Dear colleague,

The multilayer period on your ellipsoidal collector has to grow from the vertex to the rim, because the light meets the surface more obliquely there. The period follows from the distance to the source and the two semi-axes, and changing the wavelength rescales the whole profile by one factor. Here is the derivation, ending with the redesign for 6.7 nm.

## Premises and conventions

1. The mirror is part of an ellipsoid of revolution about its long axis, with semi-axes $a>b>0$. The foci $F_1$ (source) and $F_2$ (image) lie at distance $c=\sqrt{a^2-b^2}$ on either side of the centre.
2. The source is a point emitting at vacuum wavelength $\lambda$.
3. Near each surface point $P$ the coating is a stack of identical periods parallel to the tangent plane. The period $d$ is measured along the normal. It is small compared with the distances to the foci and with the radii of curvature, so path lengths are kept to first order in $d$.
4. Refraction is left out: inside the stack, rays keep their vacuum direction and phase advances at the vacuum rate $k=2\pi/\lambda$.
5. The Bragg condition of order $m=1,2,\dots$ means that waves scattered once by neighbouring periods differ in phase by $2\pi m$.

The angle of incidence $\theta$ is measured from the surface normal. Write $r_1=|F_1P|$ and $r_2=|F_2P|$, and let $\mathbf u_1,\mathbf u_2$ be the unit vectors pointing from the respective foci to $P$. The distance called $r$ in the final formula is $r_1$.

## Step 1: the normal and the reflected ray

The ellipsoid is the surface on which

$$S\equiv r_1+r_2=2a .$$

The gradient of the distance from a fixed point is the unit vector pointing away from that point. Hence

$$\nabla S=\mathbf u_1+\mathbf u_2 .$$

A gradient is perpendicular to its level surface, so the outward unit normal is

$$\mathbf n=\frac{\mathbf u_1+\mathbf u_2}{|\mathbf u_1+\mathbf u_2|} .$$

Because both $\mathbf u$'s have unit length, $|\mathbf u_1+\mathbf u_2|^2=2(1+\mathbf u_1\cdot\mathbf u_2)$. Therefore

$$\cos\theta=\mathbf u_1\cdot\mathbf n=\frac{1+\mathbf u_1\cdot\mathbf u_2}{|\mathbf u_1+\mathbf u_2|}=\frac{|\mathbf u_1+\mathbf u_2|}{2}. \tag{1}$$

The ray from the source arrives along $\mathbf u_1$. Specular reflection reverses its normal component:

$$\mathbf u_1-2(\mathbf u_1\cdot\mathbf n)\,\mathbf n=\mathbf u_1-(\mathbf u_1+\mathbf u_2)=-\mathbf u_2 .$$

The reflected ray thus runs from $P$ to $F_2$, which is the imaging property of the shape.

## Step 2: the angle from the distances

The vectors $r_1\mathbf u_1$ and $r_2\mathbf u_2$ end at the same point $P$ and start at the two foci, so their difference has length $2c$. Squaring it gives

$$4c^2=r_1^2+r_2^2-2r_1r_2\,\mathbf u_1\cdot\mathbf u_2 .$$

Solve for the scalar product and insert it in the squared length of the sum:

$$|\mathbf u_1+\mathbf u_2|^2=2+\frac{r_1^2+r_2^2-4c^2}{r_1r_2}=\frac{(r_1+r_2)^2-4c^2}{r_1r_2}=\frac{4(a^2-c^2)}{r_1r_2}=\frac{4b^2}{r_1r_2}.$$

With equation (1), and with $r_2=2a-r$, this becomes

$$\cos\theta=\frac{b}{\sqrt{r(2a-r)}} . \tag{2}$$

The positive root applies because equation (1) makes $\cos\theta$ half of a length.

## Step 3: the Bragg condition

Compare scattering at $P$ with scattering from the equivalent point one period deeper, displaced by $d\,\mathbf n$. To first order in $d$, the path from the source grows by $d\,\mathbf u_1\cdot\mathbf n$ and the path to the image grows by $d\,\mathbf u_2\cdot\mathbf n$. Both scalar products equal $\cos\theta$, so the extra path is $2d\cos\theta$.

The periods are identical and contribute equal scattering phases. The phase difference therefore comes from the path alone:

$$\frac{2\pi}{\lambda}\,2d\cos\theta=2\pi m
\quad\Longrightarrow\quad
d=\frac{m\lambda}{2\cos\theta}. \tag{3}$$

Inserting equation (2) gives the period grading:

$$\boxed{\,d(r)=\frac{m\lambda}{2b}\sqrt{r(2a-r)}\,} \tag{4}$$

There is a geometrical reading of this result. Since $|\nabla S|=2\cos\theta$, equation (3) says that $S$ rises by $m\lambda$ from one period to the next. To first order in $d$, the matched layers follow ellipsoids with the same two foci, whose long semi-axes differ by $m\lambda/2$.

## Step 4: a form for the coating chamber

On a rotating substrate, the distance $\rho$ from the optical axis is a convenient coordinate. Let $z$ be the axial coordinate from the centre, with the source at $z=-c$. Then

$$r_1^2-r_2^2=(z+c)^2-(z-c)^2=4cz .$$

Dividing by $r_1+r_2=2a$ gives $r_1-r_2=2cz/a$, and hence

$$r_1=a+\frac{cz}{a},\qquad r_2=a-\frac{cz}{a}.$$

The ellipse equation supplies $z^2=a^2(1-\rho^2/b^2)$, so that

$$r_1r_2=a^2-\frac{c^2z^2}{a^2}=a^2-c^2+\frac{c^2\rho^2}{b^2}=b^2+\frac{c^2\rho^2}{b^2}.$$

Equation (4) becomes

$$d(\rho)=\frac{m\lambda}{2}\sqrt{1+\frac{c^2\rho^2}{b^4}} . \tag{5}$$

At the vertex, $\rho=0$ and $d=m\lambda/2$, the normal-incidence value. The period increases with $\rho$ and reaches $m\lambda a/(2b)$ at the equator, where $\rho=b$ and $r=a$.

## Step 5: changing the wavelength on the same shape

The square root in equation (5) contains no wavelength. For the same order $m$, a change from $\lambda_0$ to $\lambda$ therefore gives, at every point,

$$\frac{d_{\lambda}(\rho)}{d_{\lambda_0}(\rho)}=\frac{\lambda}{\lambda_0}. \tag{6}$$

The relative grading is unchanged, while absolute period differences are multiplied by $\lambda/\lambda_0$.

The same holds for the tolerance. At fixed $\theta$, equation (3) makes the matched wavelength proportional to $d$, so $\delta\lambda/\lambda=\delta d/d$. For an equal relative wavelength error, the allowed period error is then multiplied by $\lambda/\lambda_0$.

## Numerical illustration: the collector at 6.7 nm

Take a model collector with assumed $a=$ 700 mm and $c=$ 500 mm, which gives $b=$ 490 mm. Its assumed rim radius is 300 mm, and I add an intermediate zone at an assumed radius of 150 mm. The rim is on the vertex side of the plane through the source perpendicular to the axis. The original coating is designed for 13.5 nm, the new one for 6.7 nm, both in order $m=1$.

For the rim, the ellipse equation gives $z=$ −553 mm, and $r=a+cz/a$ gives $r=$ 305 mm. Equation (2) then gives $\theta=$ 32.0°, and equation (4) gives the period. The other zones follow in the same way:

| Zone | $\rho$ (mm) | $r$ (mm) | $\theta$ (degrees) | $d$ for 13.5 nm (nm) | $d$ for 6.7 nm (nm) |
|---|---|---|---|---|---|
| Vertex | 0 | 200 | 0 | 6.750 | 3.350 |
| Intermediate | 150 | 224 | 17.4 | 7.072 | 3.510 |
| Rim | 300 | 305 | 32.0 | 7.960 | 3.950 |

From vertex to rim the new period must grow by 0.600 nm, compared with 1.21 nm for the original coating. The relative growth is 17.9 percent in both cases.

The distance $\rho$ from the optical axis runs from the vertex to the rim in the plot, which shows the period $d$ for both wavelengths at fixed $a=$ 700 mm, $c=$ 500 mm and $m=1$. Both curves start flat at the vertex and steepen towards the rim, and the original coating has the larger absolute rise.

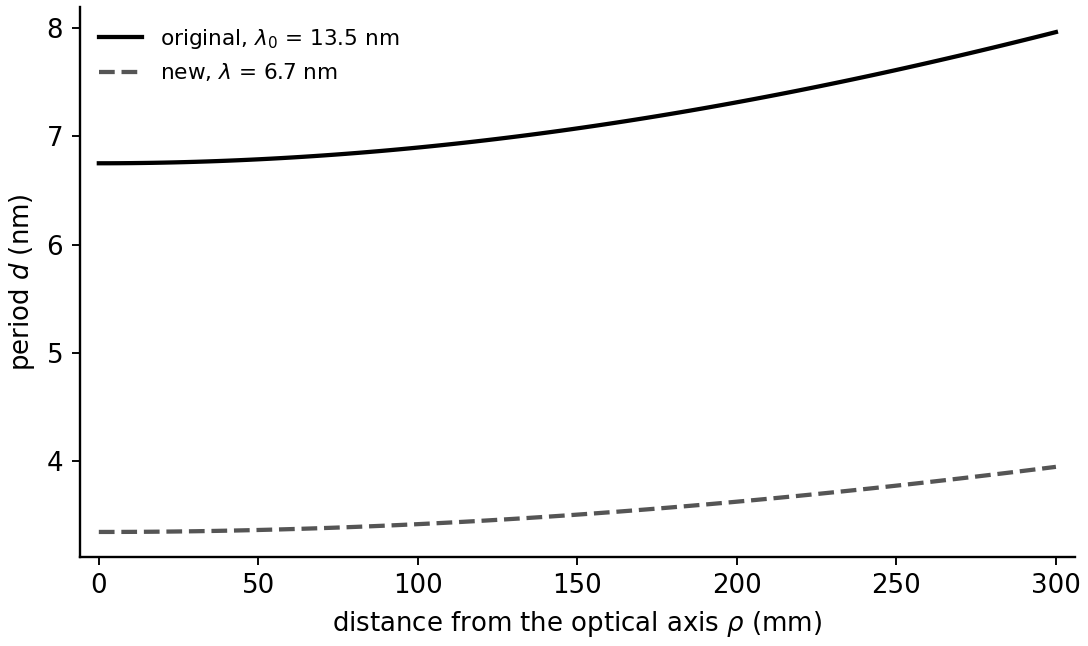

If you deposited the vertex period everywhere, equation (3) would put the rim's matched wavelength at 5.68 nm instead of 6.7 nm. For an assumed permitted wavelength error of 0.2 percent, the period at the rim must be correct to 0.0079 nm, compared with 0.016 nm for the original coating.